Dear colleague,

The first calculation in this letter is **wrong**: it miscounts one family of index permutations in the transformation of a quartic force field from internal to normal coordinates. In the BeH₂ model defined below it leaves the harmonic frequencies and the cubic constants intact, yet in second-order perturbation theory it would hand you a bending fundamental too high by 61.4 cm⁻¹. You can expose the mistake without a spectrum, by bending the molecule at fixed bond lengths.

## Conventions and model

I take the Born–Oppenheimer energy $V$ to be a smooth function of internal displacement coordinates $S_i$, which vanish at a stationary geometry. Repeated indices are summed without restriction, and the force constants $f$ are plain derivatives at that geometry:

$$V=\tfrac12 f_{ij}S_iS_j+\tfrac16 f_{ijk}S_iS_jS_k+\tfrac1{24}f_{ijkl}S_iS_jS_kS_l+\dots$$

The mass-weighted normal coordinates $Q_r$ are linear in the Cartesian displacements. Bond lengths and angles are not, so

$$S_i=L_i^rQ_r+\tfrac12L_i^{rs}Q_rQ_s+\tfrac16L_i^{rst}Q_rQ_sQ_t+\dots$$

Each $L$ is a derivative of $S_i$ at $Q=0$ and is symmetric in its upper indices; each $f$ is symmetric in its lower ones. We want $\phi_{rst}$ and $\phi_{rstu}$, the third and fourth derivatives of $V$ with respect to the $Q_r$ at $Q=0$.

The molecule is linear and symmetric, with central mass $M$, end masses $m$ and bond length $R$. Define

$$a^2=\frac1{2m},\qquad b^2=\frac1{2m}+\frac1M .$$

The symmetric stretch $Q_1$ moves each end atom outward by $aQ_1$. The antisymmetric stretch $Q_3$ shifts both end atoms along the axis by $bQ_3$ relative to the central atom, with the centre of mass fixed. The bend $Q_2$ does the same across the axis. Since $1/b^2$ is the reduced mass of the pair of end atoms against the centre, the kinetic energy is $\tfrac12\dot Q_r\dot Q_r$. I work in one bending plane and restore the second when we come to the levels.

The two bond extensions and the signed departure from linearity, in radians, are then

$$S_\pm=\sqrt{(R+aQ_1\pm bQ_3)^2+b^2Q_2^2}-R,$$

$$S_\theta=\arctan\frac{bQ_2}{R+aQ_1+bQ_3}+\arctan\frac{bQ_2}{R+aQ_1-bQ_3}.$$

Differentiation gives the following nonzero elements through third order, up to the order of the upper indices.

| Order | Bonds | Angle |
|---|---|---|
| first | $L_\pm^1=a$, $L_\pm^3=\pm b$ | $L_\theta^2=2b/R$ |
| second | $L_\pm^{22}=b^2/R$ | $L_\theta^{12}=-2ab/R^2$ |
| third | $L_\pm^{122}=-ab^2/R^2$, $L_\pm^{223}=\mp b^3/R^2$ | $L_\theta^{112}=4a^2b/R^3$, $L_\theta^{233}=4b^3/R^3$, $L_\theta^{222}=-4b^3/R^3$ |

For the potential I assume two anharmonic bonds and a harmonic angle, with no cross terms:

$$V=\sum_{\sigma=\pm}\left(\tfrac12KS_\sigma^2+\tfrac16K'S_\sigma^3+\tfrac1{24}K''S_\sigma^4\right)+\tfrac12\kappa R^2S_\theta^2 .\tag{1}$$

The masses are those of BeH₂, $M$ = 9.012 amu and $m$ = 1.008 amu. The assumed parameters are $R$ = 1.3 Å, $K$ = 15 eV/Å², $K'$ = −50 eV/Å³ and $\kappa$ = 0.75 eV/Å²; $K''$ enters none of the numbers. All numerical results belong to this model, not to the real molecule.

The second derivatives $f_{ij}L_i^rL_j^s$ form a diagonal matrix, whose elements are the squared angular frequencies

$$\omega_1^2=2Ka^2,\qquad\omega_2^2=4\kappa b^2,\qquad\omega_3^2=2Kb^2 .$$

The harmonic wavenumbers are 2012, 704 and 2225 cm⁻¹, in that order. I quote quartic constants as wavenumbers for dimensionless normal coordinates, $\tilde\phi_{rstu}=\hbar^2\phi_{rstu}/(hc\sqrt{\omega_r\omega_s\omega_t\omega_u})$, with no summation.

## The wrong attempt

Instead of differentiating, I write down each type of product and count the ways of handing out the normal-mode indices. With three indices, any one of the three can stand alone beside a pair:

$$\phi_{rst}=f_{ijk}L_i^rL_j^sL_k^t+f_{ij}\left(L_i^{rs}L_j^t+L_i^{rt}L_j^s+L_i^{st}L_j^r\right).\tag{2}$$

This formula is correct, as the derivation below confirms. It gives the stretch–bend coupling

$$\phi_{122}=2\,\frac{b^2}{R}\,aK+2\kappa R^2\left(-\frac{2ab}{R^2}\right)\frac{2b}{R}=\frac{2ab^2}{R}(K-4\kappa).$$

With four indices I argue in the same manner:

1. In $L_i^{rs}L_j^tL_k^u$, choose the two indices that form the pair: $\binom42=6$ terms.
2. In $L_i^{rs}L_j^{tu}$, choose the two indices that go on the first factor: $\binom42=6$ terms.
3. In $L_i^{rst}L_j^u$, choose the index that stands alone: $\binom41=4$ terms.

With a subscript on each bracket for its number of terms, the **wrong** formula reads

$$\phi^{\rm wrong}_{rstu}=f_{ijkl}L_i^rL_j^sL_k^tL_l^u+f_{ijk}\left[L_i^{rs}L_j^tL_k^u\right]_6+f_{ij}\left[L_i^{rs}L_j^{tu}\right]_6+f_{ij}\left[L_i^{rst}L_j^u\right]_4 .\tag{3}$$

For the pure bend the first two families vanish, because $L_\pm^2=0$ and no cubic or quartic constant of (1) involves the angle. The other two give

$$\phi^{\rm wrong}_{2222}=6\cdot2\left(\frac{b^2}{R}\right)^2K+4\kappa R^2\left(-\frac{4b^3}{R^3}\right)\frac{2b}{R}=\frac{12b^4}{R^2}K-\frac{32b^4}{R^2}\kappa .$$

For $\phi_{1122}$, in units of $a^2b^2/R^2$, the $f_{ijk}$ family gives $2RK'$ and the last family gives $16\kappa-4K$. In the pair–pair family, four of the six choices produce $(L_\theta^{12})^2$ and add $16\kappa$; the other two contain $L_i^{11}=0$. Hence

$$\phi^{\rm wrong}_{1122}=\frac{a^2b^2}{R^2}(2RK'-4K+32\kappa).$$

The wrong answers are $\tilde\phi_{2222}$ = 629.7 cm⁻¹ and $\tilde\phi_{1122}$ = -191.5 cm⁻¹.

## The symptom

Swing each bond through an angle $\chi<\pi/2$ while holding its length at $R$. In normal coordinates this path is

$$aQ_1=R(\cos\chi-1),\qquad bQ_2=R\sin\chi,\qquad Q_3=0 .$$

Along it $S_\pm=0$ and $S_\theta=2\chi$, so (1) gives $V=2\kappa R^2\chi^2$. The bond stiffness $K$ cannot appear, since no bond is stretched. A correct quartic expansion in the $Q_r$ must reproduce this energy through $\chi^4$, because the omitted terms are of fifth or higher order in quantities that vanish with $\chi$.

To let the check determine the counts, give the pair–pair family $n$ terms and the triple–single family $p$ terms, so that $\phi_{2222}=(2nK-8p\kappa)b^4/R^2$. The potential is even in $Q_2$, and $Q_1$ is of order $\chi^2$. Four terms therefore contribute through $\chi^4$:

| Term | Value through $\chi^4$ |
|---|---|
| $\tfrac12\omega_1^2Q_1^2$ | $\tfrac14KR^2\chi^4$ |
| $\tfrac12\omega_2^2Q_2^2$ | $2\kappa R^2\left(\chi^2-\tfrac13\chi^4\right)$ |
| $\tfrac12\phi_{122}Q_1Q_2^2$ | $-\tfrac12(K-4\kappa)R^2\chi^4$ |
| $\tfrac1{24}\phi_{2222}Q_2^4$ | $\left(\tfrac{n}{12}K-\tfrac p3\kappa\right)R^2\chi^4$ |

Their sum is

$$V=2\kappa R^2\chi^2+\left[\frac{n-3}{12}K+\frac{4-p}{3}\kappa\right]R^2\chi^4 .\tag{4}$$

My $p=4$ removes the $\kappa$ term as it should. My $n=6$ leaves $\tfrac14KR^2\chi^4$: **the wrong force field charges stretching energy for bonds that are not stretched.** Even a free hinge, with $\kappa=0$, would resist bending. At $\chi$ = 0.2 rad the spurious term is 81.8 cm⁻¹, on top of a true energy of 818 cm⁻¹.

A check on the stretches would have missed the fault. At $Q_2=0$ the $S_\pm$ are linear in $Q_1$ and $Q_3$, so the miscounted family vanishes.

Compared with the exact energy of bending at fixed bond length, the wrong expansion, (4) with $n=6$ and $p=4$, rises too steeply, as the plot shows for $R$ = 1.3 Å, $K$ = 15 eV/Å² and $\kappa$ = 0.75 eV/Å². The two curves share their curvature at $\chi=0$, but the relative excess grows as $K\chi^2/(8\kappa)$. The lowest curve is their difference, $\tfrac14KR^2\chi^4$, which the wrong count would charge even to a free hinge.

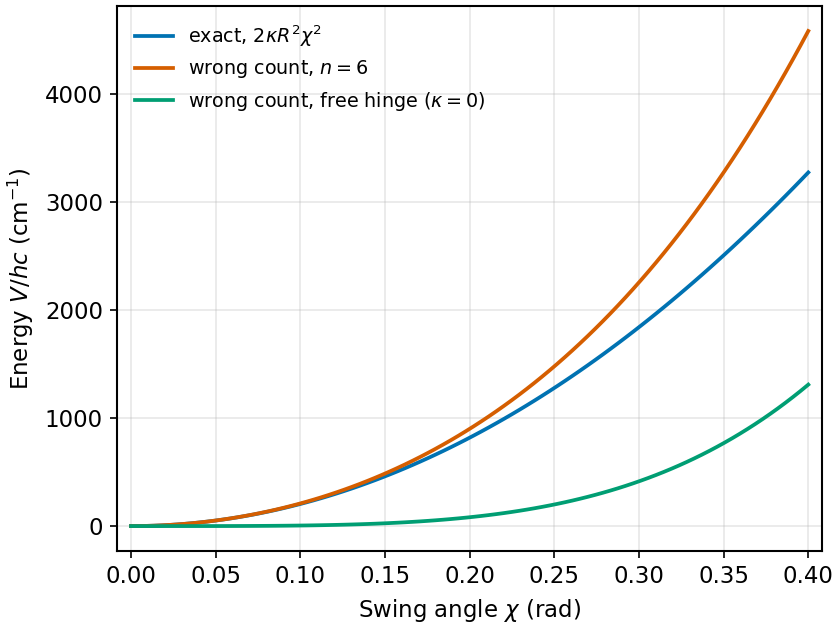

## The faulty line

Equation (4) requires $n=3$, which points to item 2 of my list. Its six choices are

$$(rs|tu),\ (rt|su),\ (ru|st),\qquad(tu|rs),\ (su|rt),\ (st|ru).$$

Because $f_{ij}=f_{ji}$ and both $i$ and $j$ are summed,

$$f_{ij}L_i^{tu}L_j^{rs}=f_{ij}L_i^{rs}L_j^{tu}.$$

The last three choices repeat the first three.

The lost factor is the $\tfrac12$ in $\tfrac12f_{ij}S_iS_j$. A triple and a single index can be handed to two ordered factors in eight ways, and the $\tfrac12$ reduces these to four. By agreeing that the triple sits on the first factor, I had already used that $\tfrac12$. Two pairs can be handed out in six ways, but their equal size fixes no order, so the $\tfrac12$ still has to be applied. Item 1 is safe: its 36 ordered assignments, multiplied by the $\tfrac16$ of the cubic term, give six.

## The mended derivation

Let $V_i,V_{ij},\dots$ be derivatives with respect to the internal coordinates, and $S_i^r,S_i^{rs},\dots$ derivatives with respect to the normal coordinates, all at a general geometry. The chain rule gives

$$\partial_rV=V_iS_i^r,\qquad\partial_s\partial_rV=V_{ij}S_i^rS_j^s+V_iS_i^{rs},$$

$$\partial_t\partial_s\partial_rV=V_{ijk}S_i^rS_j^sS_k^t+V_{ij}\left(S_i^{rs}S_j^t+S_i^{rt}S_j^s+S_i^{st}S_j^r\right)+V_iS_i^{rst}.$$

At the stationary point $V_i=0$, and the last line becomes (2). For the fourth derivative we must keep $V_iS_i^{rst}$ until we have differentiated, since the derivative of $V_i$ does not vanish there. Apply $\partial_u$ to the three parts in turn:

- The first gives one term with $V_{ijkl}$ and three of the pair–single–single type.
- The second gives three more pair–single–single terms when $\partial_u$ acts on $V_{ij}$, three triple–single terms when it acts on the pair, and three pair–pair terms when it acts on the single factor.
- The third gives the fourth triple–single term and $V_iS_i^{rstu}$.

Now set $Q=0$, where that last term vanishes:

$$\begin{aligned}\phi_{rstu}={}&f_{ijkl}L_i^rL_j^sL_k^tL_l^u\\&+f_{ijk}\big(L_i^{rs}L_j^tL_k^u+L_i^{rt}L_j^sL_k^u+L_i^{ru}L_j^sL_k^t\\&\qquad\quad+L_i^{st}L_j^rL_k^u+L_i^{su}L_j^rL_k^t+L_i^{tu}L_j^rL_k^s\big)\\&+f_{ij}\big(L_i^{rs}L_j^{tu}+L_i^{rt}L_j^{su}+L_i^{ru}L_j^{st}\big)\\&+f_{ij}\big(L_i^{rst}L_j^u+L_i^{rsu}L_j^t+L_i^{rtu}L_j^s+L_i^{stu}L_j^r\big).\end{aligned}\tag{5}$$

The counts are **6, 3 and 4**. Equation (5) holds for any molecule at a stationary geometry where $V(S)$ and $S(Q)$ have continuous fourth derivatives. With $n=3$ and $p=4$ the bracket in (4) vanishes, and the hinge passes its check.

For our model the quartic constants that involve the bend become

$$\phi_{2222}=\frac{6b^4}{R^2}K-\frac{32b^4}{R^2}\kappa ,$$

$$\phi_{1122}=\frac{a^2b^2}{R^2}(2RK'-4K+24\kappa),\qquad\phi_{2233}=\frac{b^4}{R^2}(2RK'-4K+16\kappa).$$

## The size of the error

The miscount doubles the pair–pair family. Since $f_{ij}$ is diagonal in (1), the nonzero products in that family are $(L_\pm^{22})^2$ and $(L_\theta^{12})^2$. It thus corrupts $\phi_{2222}$ and $\phi_{1122}$ and leaves the other constants alone.

| Constant | Wrong (cm⁻¹) | Mended (cm⁻¹) | Error (cm⁻¹) |
|---|---|---|---|
| $\tilde\phi_{2222}$ | 629.7 | 266.4 | 363.3 |
| $\tilde\phi_{1122}$ | -191.5 | -198.5 | 6.9 |
| $\tilde\phi_{2233}$ | -227.2 | -227.2 | 0 |

The bending constant is too large by a factor of 2.36.

To reach your band positions, restore the second bending plane. By cylindrical symmetry, $Q_2^2$ becomes $\rho^2=Q_{2x}^2+Q_{2y}^2$, and the wrong potential exceeds the mended one by

$$\Delta V=\frac{Kb^4}{4R^2}\,\rho^4+\frac{2\kappa a^2b^2}{R^2}\,Q_1^2\rho^2 .$$

I use second-order vibrational perturbation theory and assume that the levels concerned are free of resonances. At this order the quartic potential enters through its harmonic expectation value. The cubic and Coriolis contributions are the same in both calculations and cancel in the difference, so the error of a level is $\Delta E=\langle\Delta V\rangle$.

With vibrational quantum numbers $v_r$ and vibrational angular momentum $\ell$, the moments of the one- and two-dimensional oscillators are

$$\langle Q_1^2\rangle=\frac{\hbar}{\omega_1}\left(v_1+\tfrac12\right),\qquad\langle\rho^2\rangle=\frac{\hbar}{\omega_2}(v_2+1),$$

$$\langle\rho^4\rangle=\frac{\hbar^2}{2\omega_2^2}\left[3(v_2+1)^2-\ell^2+1\right].$$

In terms of the equilibrium rotational constant $B=\hbar^2/(4mR^2)$, taken as an energy, they give

$$\Delta E=P\left[3(v_2+1)^2-\ell^2+1\right]+W\left(v_1+\tfrac12\right)(v_2+1),$$

$$P=\frac{B}{16}\left(1+\frac{2m}{M}\right)\frac K\kappa,\qquad W=B\,\frac{\omega_2}{\omega_1}.$$

In the BeH₂ model $B/hc$ = 4.95 cm⁻¹, $P/hc$ = 7.57 cm⁻¹ and $W/hc$ = 1.73 cm⁻¹. Subtracting the ground-state error, $4P+\tfrac12W$, leaves the errors in the term values:

| Level $(v_1,v_2^{\ell},v_3)$ | Error | Value (cm⁻¹) |
|---|---|---|
| $(0,1^1,0)$ | $8P+\tfrac12W$ | 61.4 |
| $(0,2^0,0)$ | $24P+W$ | 183.4 |
| $(0,2^2,0)$ | $20P+W$ | 153.1 |
| $(1,0^0,0)$ | $W$ | 1.7 |
| $(0,0^0,1)$ | $0$ | 0 |

The cubic terms $Q_1^3$, $Q_1\rho^2$ and $Q_1Q_3^2$ connect the ground state and the bending fundamental to higher harmonic levels alone. The second-order result in the first row therefore involves no cubic resonance. For a model of the process gas CO₂, take $M$ = 12 amu and $m$ = 15.995 amu, with assumed $R$ = 1.2 Å, $K$ = 100 eV/Å² and $\kappa$ = 3.5 eV/Å². In second-order perturbation theory its bending fundamental comes out too high by 19.3 cm⁻¹.

In the BeH₂ model the second-order error in the bending fundamental is 8.7% of the harmonic bending wavenumber, while the antisymmetric stretch does not move at this order. Agreement of a second-order calculation with your antisymmetric stretching band would thus say nothing about the count. The bending levels do test it, because $P$ carries the ratio $K/\kappa$: the spurious stiffness of the hinge comes from the bonds.